Dear colleague,

For your 3D NAND channel hole of aspect ratio 60, with an assumed probability $g$ = 0.001 that an O atom is lost when it strikes a surface, the model set out below puts the radical density at the base at 7.37 % of that at the mouth. The number comes from the general statement for a cylinder of diameter $d$ and depth $h$,

$$R\equiv\frac{n(h)}{n(0)}=\frac{1}{\cosh u+\beta\sinh u},\qquad u=\sqrt{3g}\,\frac{h}{d},\qquad \beta=\frac{\sqrt{3g}}{4}. \tag{1}$$

A ratio of two densities needs at least two sites, and I will show you that two sites, suitably coupled, give (1) exactly. Here "exactly" means with no approximation beyond the following premises, and all the numbers are those of this model.

**Premises**

The depth $z$ runs from the mouth, $z=0$, to the base, $z=h$. The number density $n(z)$ of O atoms is taken as uniform over the cross-section $S=\pi d^2/4$.

1. The flow is steady and free-molecular: inside the hole the atoms collide with the surfaces and with nothing else.
2. An atom striking the side wall or the base is lost, by recombination or by uptake into the oxide, with probability $g\ll1$. This probability is the same on both surfaces and independent of depth, density and time.
3. The surviving atoms are re-emitted according to the cosine law at one wall temperature. The gas is Maxwellian with mean speed $\bar v$, and the flux onto a surface is taken as $n\bar v/4$ with the local density.
4. At every depth, both ends included, the axial current obeys Fick's law with the local gradient and with the diffusion coefficient $D$ of an infinitely long, loss-free tube.
5. The dimensions $d$ and $h$ are fixed, and $n(0)$ is the density just inside the mouth.

To find $D$, let a flight leave the wall at an angle $\psi$ to the axis, with its projection on the cross-section at an angle $\chi$ to the wall normal. The cosine law gives it the weight $\pi^{-1}\sin^2\psi\cos\chi\,d\psi\,d\chi$, where $0<\psi<\pi$ and $|\chi|<\pi/2$. Its length is $d\cos\chi/\sin\psi$, with mean $d$, and its axial step is $d\cos\chi\cot\psi$, with mean square $2d^2/3$. The mean inverse speed of the atoms leaving a wall is $1/\bar v$, so a flight lasts $d/\bar v$ on average. Successive steps are independent, and their mean square divided by twice this time is Knudsen's coefficient,

$$D=\frac{\bar v d}{3}.$$

The number of atoms passing down the hole per unit time is $J=-SD\,dn/dz$. The side wall removes $\pi d\,g n\bar v/4$ atoms per unit length and time, and the base removes $Sg\,n(h)\bar v/4$ per unit time. I measure depth by $s=z/h$ and current by $j=J/G$, where $G=SD/h$ is the conductance of the whole tube. With $n_{\rm t}$ and $n_{\rm b}$ for the densities at top and bottom, the balance of atoms reads

$$\frac{dn}{ds}=-j,\qquad \frac{dj}{ds}=-u^2n,\qquad j\big|_{s=1}=b\,n_{\rm b}, \tag{2}$$

with

$$u^2=\frac{\pi d h\,g\bar v/4}{G}=3g\,\frac{h^2}{d^2},\qquad b=\frac{Sg\bar v/4}{G}=\frac{3g}{4}\,\frac{h}{d}=\beta u .$$

Thus $u^2$ and $b$ are the loss rates of the side wall and of the base, per unit density and in units of $G$. The mean speed has cancelled, and so has the absolute size of the hole. Your hole has $u$ = 3.286, $\beta$ = 0.0137 and $b$ = 0.0450.

**Two sites**

Put one site at the mouth and one at the base. Join them by a link that carries the current $K(n_{\rm t}-n_{\rm b})$, and let each lose atoms to the side wall at the rate $\sigma$ times its own density. The lower site also loses $b\,n_{\rm b}$ to the base. Its balance is

$$K(n_{\rm t}-n_{\rm b})=(\sigma+b)\,n_{\rm b},$$

and therefore

$$\frac{n_{\rm b}}{n_{\rm t}}=\frac{1}{(1+\sigma/K)+b/K}. \tag{3}$$

The denominator has the two parts that appear in (1), one for the side wall and one for the base. As a first choice, give the link the conductance of the whole tube, $K=1$, and give each site half of the wall, $\sigma=u^2/2$. Then

$$R_1=\frac{1}{1+u^2/2+\beta u}. \tag{4}$$

This is (1) with $\cosh u$ cut off after its quadratic term and $\sinh u$ after its linear term. All the omitted terms are positive, so $R_1>R$. For your hole $R_1$ = 0.155, which is 2.11 times the value given by (1).

**A chain of such links**

Now divide the hole into $N$ equal slices and treat each in the same way. A slice has the conductance $N$ and the wall loss $u^2/N$, shared equally between its two ends. Number the sites $i=0,\dots,N$ from the mouth down. The balances of an interior site and of the last site are

$$N(n_{i-1}-2n_i+n_{i+1})=\frac{u^2}{N}\,n_i,$$

$$N(n_{N-1}-n_N)=\left(\frac{u^2}{2N}+b\right)n_N .$$

Define $\theta>0$ by $\cosh\theta=1+u^2/(2N^2)$, which is the same as $\sinh(\theta/2)=u/(2N)$. By the addition theorems for the hyperbolic functions,

$$n_i=n_N\left\{\cosh[(N-i)\theta]+\beta_N\sinh[(N-i)\theta]\right\}$$

satisfies the interior equations for any constant $\beta_N$. In the last equation the term $N(\cosh\theta-1)$ cancels $u^2/(2N)$ and leaves $N\beta_N\sinh\theta=b$. Since $N\sinh\theta=u\sqrt{1+u^2/(4N^2)}$, the ratio $R_N=n_N/n_0$ has the closed form

$$R_N=\frac{1}{\cosh u_N+\beta_N\sinh u_N}, \tag{5}$$

$$u_N=N\theta=2N\operatorname{arsinh}\frac{u}{2N},\qquad \beta_N=\frac{\beta}{\sqrt{1+u^2/(4N^2)}}.$$

Every chain therefore has the form of the general statement, with shifted parameters, and $N=1$ returns (4). Both $u_N$ and $\beta_N$ rise with $N$, towards $u$ and $\beta$, so $R_N$ falls towards $R$ from above. For your hole the values are these:

| Links $N$ | $u_N$ | $\beta_N$ | $R_N$ | $R_N/R$ |
|---|---|---|---|---|
| 1 | 2.543 | 0.00712 | 0.155 | 2.106 |
| 2 | 2.998 | 0.0106 | 0.0985 | 1.337 |
| 4 | 3.200 | 0.0127 | 0.0804 | 1.091 |
| 8 | 3.264 | 0.0134 | 0.0754 | 1.023 |
| 16 | 3.281 | 0.0136 | 0.0741 | 1.006 |
| Eq. (1) | 3.286 | 0.0137 | 0.0737 | 1 |

To order $N^{-2}$ the shifts are $u_N-u=-u^3/(24N^2)$ and $\beta_N-\beta=-\beta u^2/(8N^2)$. Inserting them in (5) gives

$$\frac{R_N}{R}=1+\frac{C}{N^2}+O(N^{-4}),$$

$$C=R\left[\frac{u^3}{24}(\sinh u+\beta\cosh u)+\frac{\beta u^2}{8}\sinh u\right],$$

with $C$ = 1.49 for your hole.

**Two sites that are exact**

The interior of the hole can be eliminated without dividing it into slices. Equations (2) give $d^2n/ds^2=u^2n$, whose solutions form a two-dimensional space. I choose the two basis functions that equal one at one end and vanish at the other:

$$n(s)=n_{\rm t}\,\frac{\sinh[u(1-s)]}{\sinh u}+n_{\rm b}\,\frac{\sinh(us)}{\sinh u}. \tag{6}$$

Differentiating, and using $\coth u-1/\sinh u=\tanh(u/2)$, I find the currents at the two ends:

$$j\big|_{s=0}=K(n_{\rm t}-n_{\rm b})+\sigma n_{\rm t},\qquad j\big|_{s=1}=K(n_{\rm t}-n_{\rm b})-\sigma n_{\rm b},$$

where

$$K=\frac{u}{\sinh u},\qquad \sigma=u\tanh\frac{u}{2}. \tag{7}$$

These are the currents of the two-site model, for arbitrary end densities, and the base condition in (2) is the balance of its lower site. With (7) we have $1+\sigma/K=\cosh u$ and $b/K=\beta\sinh u$. Equation (3) then becomes (1), which proves the general statement for every $u$ under the five premises.

The loss $\sigma$ equals $u^2$ times the integral of either basis function over $0\le s\le1$, so each site is charged with the wall in proportion to its own profile. For small $u$, (7) gives $K=1-u^2/6+\dots$ and $\sigma=u^2/2-u^4/24+\dots$, whose leading terms are my first choice. For your hole the link is $K$ = 0.246 in place of 1, and the loss is $\sigma$ = 3.05 in place of 5.40. Equation (3) with these values gives $R$ = 0.0737.

**What this means for the radicals in your hole**

The profile (6) is a sum of $e^{-z/\lambda}$ and $e^{z/\lambda}$, with the penetration length

$$\lambda=\frac{h}{u}=\frac{d}{\sqrt{3g}},$$

here 18.3 diameters. At half depth both basis functions equal $1/[2\cosh(u/2)]$, so the density there is $(1+R)/[2\cosh(u/2)]$ = 0.200 times that at the mouth.

Written with exponentials, (1) is

$$R=\frac{2e^{-u}}{(1+\beta)+(1-\beta)e^{-2u}}.$$

An endless tube, which has the decaying exponential alone, would have the density ratio $e^{-u}$ = 0.0374 at the same depth. The closed hole has 1.97 times that value, because its base returns atoms that would otherwise travel on.

The two parts of the denominator in (1) are $\cosh u$ = 13.4 and $\beta\sinh u$ = 0.183. A base with no loss would raise $R$ by the factor $1+\beta\tanh u$, that is by 1.37 %. The net current entering the mouth is $u\,n_{\rm b}(\sinh u+\beta\cosh u)$, of which the base takes the fraction $\beta/(\sinh u+\beta\cosh u)$, or 0.101 %. The side wall takes the rest.

**From radical density to oxide thickness**

A thickness ratio needs a growth law as a further premise. I assume a linear-parabolic law whose rate is proportional to the local radical density, with the thickness $x$ starting from zero:

$$\frac{dx}{dt}=\frac{\kappa n}{1+x/\ell},\qquad\text{so that}\qquad x+\frac{x^2}{2\ell}=\kappa n t .$$

The rate constant $\kappa$ and the crossover thickness $\ell$ are the same throughout the hole. The atoms taken up by the oxide are counted in $g$, and I keep that total loss probability constant during growth, as premise 2 requires.

Let $\rho=x_{\rm b}/x_{\rm t}$ be the bottom-to-top oxide ratio and let $X=x_{\rm t}/\ell$. Dividing the integrated law at the base by that at the mouth removes $\kappa t$:

$$\rho+\frac{X}{2}\rho^2=R\left(1+\frac{X}{2}\right). \tag{8}$$

The positive root is

$$\rho=\frac{\sqrt{1+RX(2+X)}-1}{X}.$$

It tends to $R$ for linear growth, $X\to0$, and to $\sqrt R$ for parabolic growth, $X\to\infty$. Since $R<1$ implies $\rho<1$, the left side of (8) lies between $\rho^2(1+X/2)$ and $\rho(1+X/2)$. Hence

$$R<\rho<\sqrt R. \tag{9}$$

For your hole the oxide ratio thus lies between 0.0737 and 0.271. If you grow 4 nm at the mouth, an assumed $\ell$ = 1 nm gives $\rho$ = 0.166, or 0.664 nm at the base.

You can also use (9) in reverse, because it confines $R$ between $\rho^2$ and $\rho$, and because $R$ in (1) falls steadily as $g$ rises at a fixed aspect ratio. Suppose that a cross-section of your hole showed $\rho$ = 0.2. Solving (1) for $g$ would give 4.83 × 10⁻⁴ with linear growth and 0.00141 with parabolic growth. That single reading leaves $g$ open by a factor of 2.9 unless you also know $\ell$.

The horizontal gap between the two outer curves, where they cross the line $\rho$ = 0.2, is this uncertainty in $g$. They show the oxide ratio against $g$ at aspect ratio 60 for linear growth, $\rho=R$, and for parabolic growth, $\rho=\sqrt R$. The middle curve is the root of (8) for 4 nm at the mouth and $\ell$ = 1 nm, and it stays between the other two at every $g$, as (9) requires.

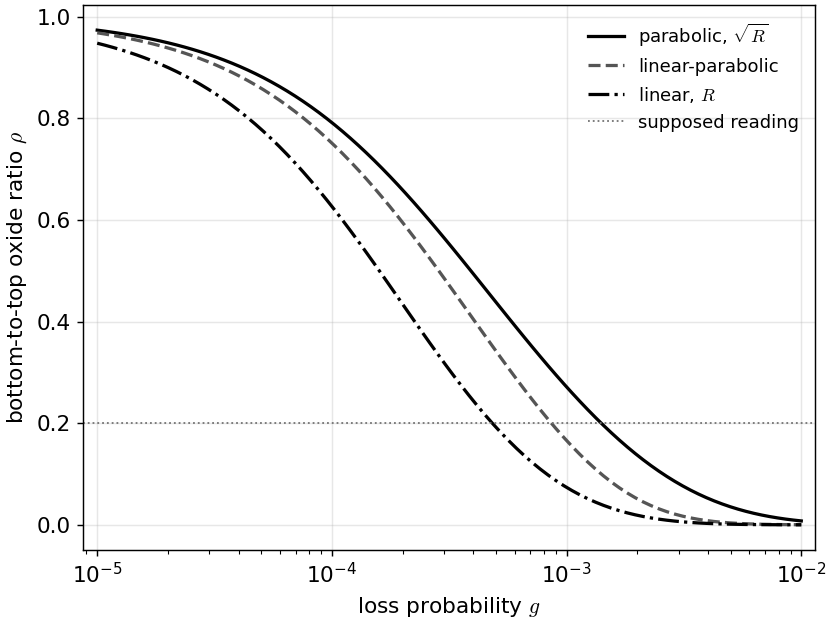

Finally, suppose that you need an oxide ratio of at least 0.9 at this aspect ratio. Within the model, a loss probability below 2.00 × 10⁻⁵ achieves it for every $\ell$, and one above 4.15 × 10⁻⁵ achieves it for none.